Working notes: capacitance matching and swing of a negative-capacitance transistor with a PZT gate film and a MoS₂ channel

Conventions. I count charge and capacitance per gate area, and e > 0 is the elementary charge. The stack, from top to bottom, is gate metal, ferroelectric, oxide, n-type channel sheet, back dielectric, grounded back gate. The source is grounded, and the drain voltage is fixed and small enough for me to take one potential ψ along the whole channel. Q is the free charge on the top gate. The ferroelectric is uniform in its plane and through its thickness, so that one variable Q describes it. No charge sits between the top gate and the channel sheet.

PROBLEM 1. How does the gate voltage V_G respond to a small change of the channel potential ψ?

Solution. Gauss's law gives the displacement Q in the ferroelectric and the same displacement Q in the oxide. The voltages add:

V_G = V₀ + V_F(Q) + Q/C_ox + ψ.

V₀ is a constant that collects the work-function differences. V_F is the voltage across the ferroelectric, and C_ox is the capacitance of all linear dielectric between the ferroelectric and the channel sheet.

I define two differential capacitances:

1/C_F = dV_F/dQ,  C_s = dQ/dψ.

C_s describes everything below the oxide: the mobile charge in the channel and the coupling to the back gate. I take C_s > 0. Differentiating the voltage sum with respect to ψ, with dQ = C_s dψ, gives

dV_G/dψ = 1 + C_s (1/C_ox + 1/C_F).  (1)

A positive C_F makes the gate voltage move further than the channel potential. A negative C_F works against the oxide term.

PROBLEM 2. When is C_F negative, for a ferroelectric film of thickness t with the field law E = −aQ + bQ³, where a > 0 and b > 0?

Solution. Here Q is the displacement, so the linear background polarisation is already contained in a and b. The film voltage is V_F = t(−aQ + bQ³), and therefore

1/C_F = t(−a + 3bQ²).  (2)

The bracket is negative for |Q| < √(a/(3b)). With Q₀ = √(a/b), the nonzero displacement at which E vanishes, this interval is |Q| < Q₀/√3. Inside it I write C_F = −|C_F|, with

|C_F| = 1/[t(a − 3bQ²)].

At Q = 0 this becomes |C_F| = 1/(at). A thicker film has a smaller |C_F|. At fixed thickness, |C_F| grows as |Q| moves away from zero.

PROBLEM 3. What is the subthreshold swing S = dV_G/d(log₁₀ I)?

Solution. I take a nondegenerate channel with electron density per area

n = n₀ exp(eψ/kT),

and a constant mobility. At fixed small drain voltage the current is then proportional to n, so

d(log₁₀ I) = e dψ/(kT ln 10).

Dividing dV_G by this and using (1) with C_F = −|C_F|, I get

S = ln(10)(kT/e) [1 + C_s (1/C_ox − 1/|C_F|)].  (3)

I call S_T = ln(10) kT/e the thermal swing. Since C_s > 0, the bracket is below 1 if and only if 1/|C_F| > 1/C_ox. The condition for a sub-thermal swing is therefore

|C_F| < C_ox.

At |C_F| = C_ox the ferroelectric cancels the oxide, and S = S_T whatever the value of C_s.

PROBLEM 4. Which of these operating points survive a small disturbance of the charge at constant V_G?

Solution. I let the charge relax through a positive resistance r (resistance times area), with the channel following Q without delay:

r dQ/dt = V_G − V₀ − V_F(Q) − Q/C_ox − ψ(Q).

At equilibrium the right-hand side vanishes. For a small deviation δQ, with dψ/dQ = 1/C_s,

r d(δQ)/dt = −(1/C_s + 1/C_ox − 1/|C_F|) δQ.

The deviation decays if the bracket is positive, that is, if 1/|C_F| < 1/C_s + 1/C_ox. Inverting both positive sides gives

|C_F| > C_ox C_s/(C_ox + C_s).

The ferroelectric must therefore have a larger |C_F| than the series combination of oxide and semiconductor. Together with Problem 3, a stable sub-thermal swing requires

C_ox C_s/(C_ox + C_s) < |C_F| < C_ox.  (4)

The window is open for every finite C_s > 0, because the left side equals C_ox multiplied by C_s/(C_ox + C_s), a factor below 1.

The stability bracket multiplied by C_s is the bracket in (3). Hence stability means S > 0, and window (4) is the same statement as 0 < S < S_T. A zero or negative value from (3) does not describe a steep stable switch: zero marks the limit of linear stability, and a negative value marks an equilibrium from which the charge runs away.

The left side of (4) rises with C_s. If C_s grows during a gate sweep, I have to test the lower bound at the largest C_s reached.

PROBLEM 5. The channel fills as it turns on. How far does the stable branch extend, and what does a steeper swing cost?

Solution. Let C_b be the capacitance from the channel sheet to the grounded back gate. I choose the zero of ψ where the field in the back dielectric vanishes. Charge neutrality gives

Q = C_b ψ + en,

and with dn/dψ = en/kT,

C_s = C_b + e²n/kT.

On this stretch I drop the cubic term, so |C_F| = 1/(at) is constant; Problem 8 checks this step. For |C_F| < C_ox I define a positive capacitance C* by

1/C* = 1/|C_F| − 1/C_ox = at − 1/C_ox.

Equation (3) becomes S = S_T(1 − C_s/C*), and stability requires C_s < C*. For an almost empty channel C_s tends to C_b, and the swing is

S₀ = S_T f, with f = 1 − C_b/C*.

For 0 < f < 1, the stability limit C_s = C* is reached at the density

n* = (C* − C_b) kT/e² = f C* kT/e².  (5)

Inserting C_s and n* into S gives

S(n) = S₀ (1 − n/n*).  (6)

The swing falls linearly with the channel density and reaches zero at n*, where V_G(ψ) has a maximum.

Eliminating C* through C* = C_b/(1 − f) exposes the trade:

n* = (C_b kT/e²) · f/(1 − f).  (7)

At fixed C_b and temperature, a smaller swing factor f gives a smaller density at which the stable branch ends.

The gate voltage needed between two densities n₁ < n₂ ≤ n* follows from dV_G = f dψ − (e/C*) dn. Integration, with e/C* = f(kT/e)/n* from (5), gives

ΔV_G = f (kT/e) [ln(n₂/n₁) − (n₂ − n₁)/n*].  (8)

What lies beyond n* depends on the cubic term, so I restore it. Since b > 0 and ψ rises with Q, V_G(Q) runs from −∞ to +∞ as Q does. If its slope is negative somewhere, V_G(Q) has a local maximum followed by a local minimum. For a gate voltage between these two values, the curve crosses that voltage upwards, then downwards, then upwards again. Apart from isolated voltages where a crossing is tangential, the two outer crossings have positive slope and are stable. The same stack then holds two charge states at one gate voltage, which makes it a memory cell. A switch without this bistability needs dV_G/dQ > 0 over its whole sweep.

PROBLEM 6. Find C_ox and C_b for a MoS₂ channel one lattice constant c thick, with its electrons in a sheet at mid-plane.

Solution. The compiled values for 2H MoS₂ are c = 12.294 Å (arXiv:1605.07067, 300 K) and a static dielectric constant along c of ε_c = 6.28 (Nicholas A. Pike 2018). I carry these bulk values over to the thin channel as a premise of the model. On each side of the sheet lies a MoS₂ slab of thickness c/2 = 0.615 nm, in series with the neighbouring dielectric.

The top oxide is 5 nm thick with an assumed relative permittivity of 20. The back dielectric is 5 nm thick with an assumed relative permittivity of 4. Thicknesses divided by permittivities add in series:

C_ox = ε₀/[t_ox/ε_ox + c/(2ε_c)] = 0.0255 F/m²,
C_b = ε₀/[t_b/ε_b + c/(2ε_c)] = 0.00657 F/m².

The upper half of the channel belongs to C_ox, because it lies between the ferroelectric and the electron sheet.

If I replace the ferroelectric by metal, the term 1/C_F vanishes from (1). At 300 K the almost empty channel then has the swing S_T(1 + C_b/C_ox) = 74.9 mV per decade, against S_T = 59.5 mV per decade.

PROBLEM 7. Which thickness of the PZT film gives this transistor a stable sub-thermal swing?

Solution. The PZT film enters as a model ferroelectric with an assumed coefficient a = 2 × 10⁸ V·m/C. The thicknesses and swings below are results of this model, not measured properties of PZT. With |C_F| = 1/(at), window (4) turns into a thickness window:

1/(aC_ox) < t < (1/a)(1/C_ox + 1/C_s).

For the almost empty channel, C_s = C_b, and the limits are

196 nm < t < 958 nm.

As the channel fills, C_s rises and the upper limit moves down towards the lower one. The table compares four films in the almost empty channel; n* is the density at which the stable branch ends.

Film thickness 150 nm: |C_F| = 0.0333 F/m². S₀ = 63.2 mV per decade, stable but above thermal.
Film thickness 300 nm: |C_F| = 0.0167 F/m². S₀ = 51.4 mV per decade, n* = 6.73 × 10¹¹ cm⁻².
Film thickness 500 nm: |C_F| = 0.0100 F/m². S₀ = 35.8 mV per decade, n* = 1.60 × 10¹¹ cm⁻².
Film thickness 1000 nm: |C_F| = 0.00500 F/m². The bracket in (3) is −0.0557, so this equilibrium is unstable.

The first film has |C_F| > C_ox and misses the upper bound of (4). The last has |C_F| below the series capacitance and misses the lower bound. The two films in between show the trade (7): the thicker one has the smaller swing and leaves the stable branch at the smaller density.

Which film thicknesses keep the swing stable and sub-thermal as the channel fills? The plot shows both limits of the thickness window against the electron density n, with a = 2 × 10⁸ V·m/C, T = 300 K and the C_ox and C_b of Problem 6 held fixed. The upper limit falls towards the constant lower one and meets the line of the 500 nm film at a smaller density than that of the 300 nm film; each crossing is the n* of that film.

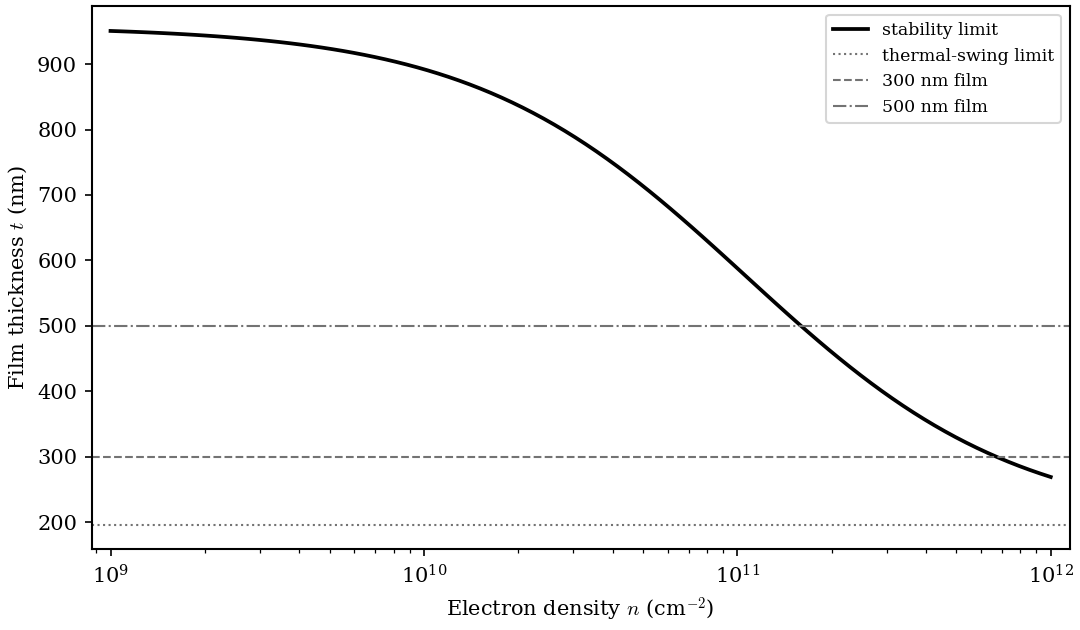

PROBLEM 8. Operate the 300 nm film up to n = 10¹¹ cm⁻². Is the whole sweep stable, what is the swing, and do the approximations hold?

Solution. At the top of the sweep

C_s = C_b + e²n/kT = 0.0128 F/m².

The three members of (4) are then

0.00850 F/m² < 0.0167 F/m² < 0.0255 F/m².

Both inequalities hold. Because the left member was smaller at every earlier point, the sweep is stable throughout. Equation (6) gives the local swing at its end:

S = S₀(1 − n/n*) = 43.8 mV per decade.

For a sweep that starts at 10⁸ cm⁻², equation (8) gives ΔV_G = 151 mV, or on average 50.3 mV per decade. The average lies above the swing at the end of the sweep, because S falls as the channel fills.

Check of the cubic term. I assume Q₀ = 0.3 C/m², which fixes b = a/Q₀², and n₀ = 10⁶ cm⁻² at ψ = 0. Solving dV_G/dψ = 0 with the cubic term included puts the end of the branch at 1.0013 times the n* of (5). In this model the constant-|C_F| step therefore moves the limit by less than one percent.

Check of the nondegenerate channel. For a constant density of states per area, Fermi statistics gives n = N ln(1 + exp η). Here N is the density of states multiplied by kT, and η is the distance of the Fermi level above the band edge divided by kT. Differentiation gives

dn/dη = N[1 − exp(−n/N)],

where Problem 3 used dn/dη = n. With an assumed N = 10¹³ cm⁻², the ratio of the two is 0.9950 at the top of the sweep and 0.9671 at n*. At the working density the relation used for the swing thus holds to better than one percent.

For this model transistor, the 300 nm ferroelectric satisfies C_ox C_s/(C_ox + C_s) < |C_F| < C_ox over the entire sweep, and the swing stays positive and below S_T from the almost empty channel up to the working density.